# Inferring half-wave voltage, fringe contrast and dynamic range from two-tone readings

## Model and conventions

A model thin-film lithium niobate Mach-Zehnder link is biased at quadrature. Its detector current is

$$i(t)=I\,[1+K\sin\phi(t)],\qquad \phi(t)=m(\sin a+\sin b),\qquad m=\frac{\pi V}{V_\pi},$$

with $a=2\pi f_1t$, $b=2\pi f_2t$ and $f_1/f_2$ irrational. Here $I$ is the mean photocurrent, $K$ the fringe contrast ($0<K\le1$), $V$ the peak voltage of each tone and $V_\pi$ the half-wave voltage.

The premises are:

- The phase is proportional to voltage, with the same $V_\pi$ at both tones.
- The detector response is the same at all the frequencies used.
- The noise is shot noise with one-sided, time-averaged current density $2qI$, where $q$ is the elementary charge.

Powers are mean-square currents in one fixed load resistance, which cancels from every ratio. Current ratios in decibels use $20\log_{10}$; power ratios use $10\log_{10}$.

## The readings

The following values were made for this exercise and rounded as data are. The standard uncertainties include rounding and are independent.

| Reading | Value | Standard uncertainty |
|---|---|---|
| Mean photocurrent $I$ | 10.00 mA | 0.05 mA |
| Peak drive per tone $V$ | 0.30 V | 0.002 V |
| Rms current at $f_1$, $i_1$ | 1.91 mA | 0.01 mA |
| Suppression $R$ of the $2f_1-f_2$ current below the $f_1$ current | 39.2 dB | 0.1 dB |

A second run, at 0.50 V per tone, gave a suppression of 30.1 dB with the same uncertainty of 0.1 dB. It is kept aside as a check.

**Task.** Find $V_\pi$, $K$ and the shot-noise-limited spurious-free dynamic range in a bandwidth $B$ of 1 Hz, each with its standard uncertainty.

## Step 1: the tone amplitudes

The Jacobi-Anger expansion gives

$$\sin\phi=\sum_{n,k}J_n(m)J_k(m)\sin(na+kb).$$

Since $J_{-n}=(-1)^nJ_n$, the terms $(n,k)$ and $(-n,-k)$ cancel when $n+k$ is even and add when it is odd. The mean of $\sin\phi$ is therefore zero, so $I$ is indeed the mean current. The peak currents at $f_1$ and $2f_1-f_2$ are

$$A_1=2KI\,J_0(m)J_1(m),\qquad A_3=2KI\,J_1(m)J_2(m).$$

Their ratio does not contain $K$ or $I$:

$$r=\frac{A_3}{A_1}=\frac{J_2(m)}{J_0(m)}=\frac{m^2}{8}\left(1+\frac{m^2}{6}+\dots\right).$$

The suppression reading thus fixes the phase amplitude by itself, and the fundamental current then fixes the contrast.

## Step 2: inversion

The reading gives $r=10^{-R/20}$, which is 0.01096. To see that this determines $m$, differentiate:

$$\frac{dr}{dm}=\frac{2\,(J_1^2-J_0J_2)}{mJ_0^2}.$$

Turán's inequality for Bessel functions, $J_1^2>J_0J_2$ for $m>0$, makes this positive. Between $m=0$ and the first positive zero of $J_0$, the ratio rises from zero without bound. With the drive taken to lie in that interval, there is one solution: $m$ = 0.2940 rad.

The leading-order shortcut $m\approx\sqrt{8r}$ would give 0.2962 rad, too large by 0.73 percent. This exceeds the relative uncertainty of $m$ found in Step 4, 0.57 percent, so the Bessel ratio is used for the inversion.

The half-wave voltage follows:

$$V_\pi=\frac{\pi V}{m},$$

which is 3.21 V. The peak current is $A_1=\sqrt2\,i_1$, hence

$$K=\frac{\sqrt2\,i_1}{2I\,J_0(m)J_1(m)},$$

which is 0.949.

**Check with the second run.** At 0.50 V, the inferred $V_\pi$ gives $m$ = 0.490 rad and a predicted suppression of 30.10 dB. It differs from the reading of 30.1 dB by less than the reading's standard uncertainty. The two runs are consistent with one $V_\pi$.

## Step 3: dynamic range

The spurious-free dynamic range $S$ is the fundamental-to-noise power ratio at the drive where the power at $2f_1-f_2$ equals the noise power in $B$. To leading order in $m$,

$$P_1=\frac{K^2I^2m^2}{2},\qquad P_3=\frac{K^2I^2m^6}{128},\qquad N=2qIB.$$

The extrapolated powers $P_1$ and $P_3$ meet at $m=2\sqrt2$, whatever the contrast. Setting $P_3=N$ gives the drive

$$m_*^6=\frac{256\,qB}{K^2I}.$$

Substitution into $P_1/N=K^2Im_*^2/(4qB)$ yields

$$\boxed{S=\left(\frac{2K^2I}{qB}\right)^{2/3}}$$

For full contrast, $K=1$, this becomes $(2I/(qB))^{2/3}$.

The inferred contrast gives $m_*$ = 0.00407 rad and $S$ = 113.67 dB. Solving the same condition with the full Bessel amplitudes gives 113.67 dB. At the same mean current, full contrast would give 113.98 dB. The loss from incomplete contrast is $-\tfrac{40}{3}\log_{10}K$, or 0.30 dB.

The power relative to the shot noise in 1 Hz is plotted against the phase amplitude $m$ for the currents at $f_1$ and $2f_1-f_2$, from the full Bessel amplitudes with $I$ = 10.00 mA and $K$ = 0.949 held fixed. At $m_*$ the $2f_1-f_2$ curve crosses the noise level, and the height of the $f_1$ curve above that level is the dynamic range $S$. At larger drive the two curves draw closer together, so the spurious-free range shrinks.

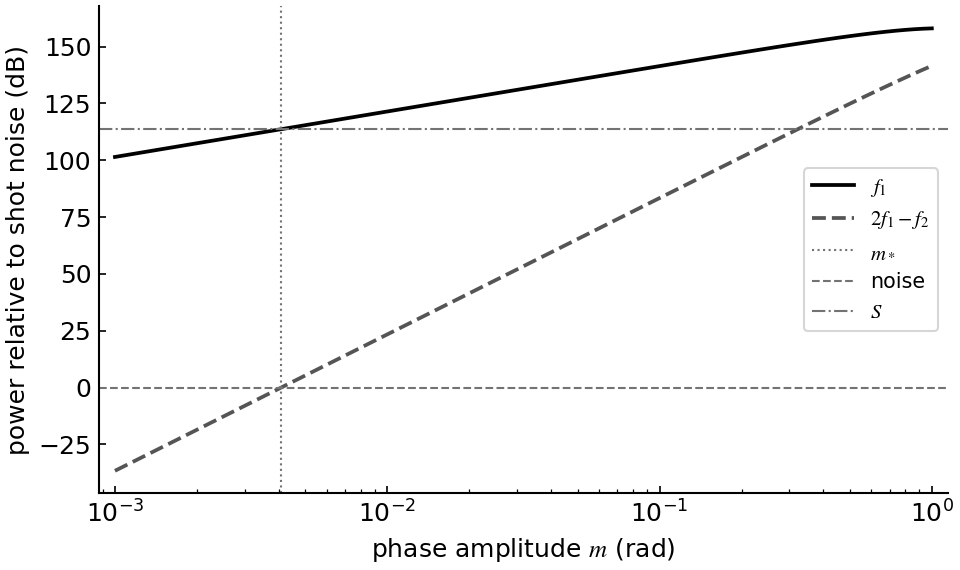

## Step 4: how errors carry through

Two logarithmic slopes, evaluated at the inferred $m$, carry the errors:

$$g=\frac{d\ln r}{d\ln m}=\frac{2(J_1^2-J_0J_2)}{J_0J_2},$$

$$h=\frac{d\ln(J_0J_1)}{d\ln m}=m\left(\frac{J_0}{J_1}-\frac{J_1}{J_0}\right)-1.$$

Their values are $g$ = 2.029 and $h$ = 0.9346; as $m\to0$ they tend to 2 and 1. From $r=10^{-R/20}$,

$$d\ln m=-\frac{\ln10}{20\,g}\,dR.$$

To first order in the errors, the inferred quantities change by

$$d\ln V_\pi=d\ln V-d\ln m,$$

$$d\ln K=d\ln i_1-d\ln I-h\,d\ln m.$$

The dynamic range contains $K^2I$, and $K$ itself contains the reading $I$. These dependences must be combined before squaring:

$$d\ln S=\frac23\left(2\,d\ln i_1-d\ln I-2h\,d\ln m\right).$$

An error that makes the reading of $I$ too high therefore makes the inferred $S$ too low when $i_1$ and $R$ are held fixed: $K^2$ falls as $I^{-2}$, which outweighs the explicit factor $I$.

Write $u(x)$ for the standard uncertainty of $x$. With independent readings, the variances are

$$\left(\frac{u(V_\pi)}{V_\pi}\right)^2=\left(\frac{u(V)}{V}\right)^2+\left(\frac{\ln10}{20g}u(R)\right)^2,$$

$$\left(\frac{u(K)}{K}\right)^2=\left(\frac{u(i_1)}{i_1}\right)^2+\left(\frac{u(I)}{I}\right)^2+\left(\frac{h\ln10}{20g}u(R)\right)^2.$$

For $S_{\rm dB}=10\log_{10}S$,

$$u^2(S_{\rm dB})=\left(\frac{2h}{3g}u(R)\right)^2+\left(\frac{20}{3\ln10}\right)^2\left[4\left(\frac{u(i_1)}{i_1}\right)^2+\left(\frac{u(I)}{I}\right)^2\right].$$

The suppression, fundamental-current and mean-current readings contribute 0.031 dB, 0.030 dB and 0.014 dB to $u(S_{\rm dB})$, combined as the root of the sum of squares. The drive voltage does not contribute, because $m$ comes from the measured ratio.

## Answer

| Inferred quantity | Value | Standard uncertainty |
|---|---|---|
| $V_\pi$ | 3.21 V | 0.03 V |
| $K$ | 0.949 | 0.009 |
| $S$ in 1 Hz | 113.67 dB | 0.05 dB |

The contrast lies more than two standard uncertainties below 1. Within this model, the readings therefore favour incomplete interference over the full-contrast link, and the dynamic range must include the factor $K^{4/3}$.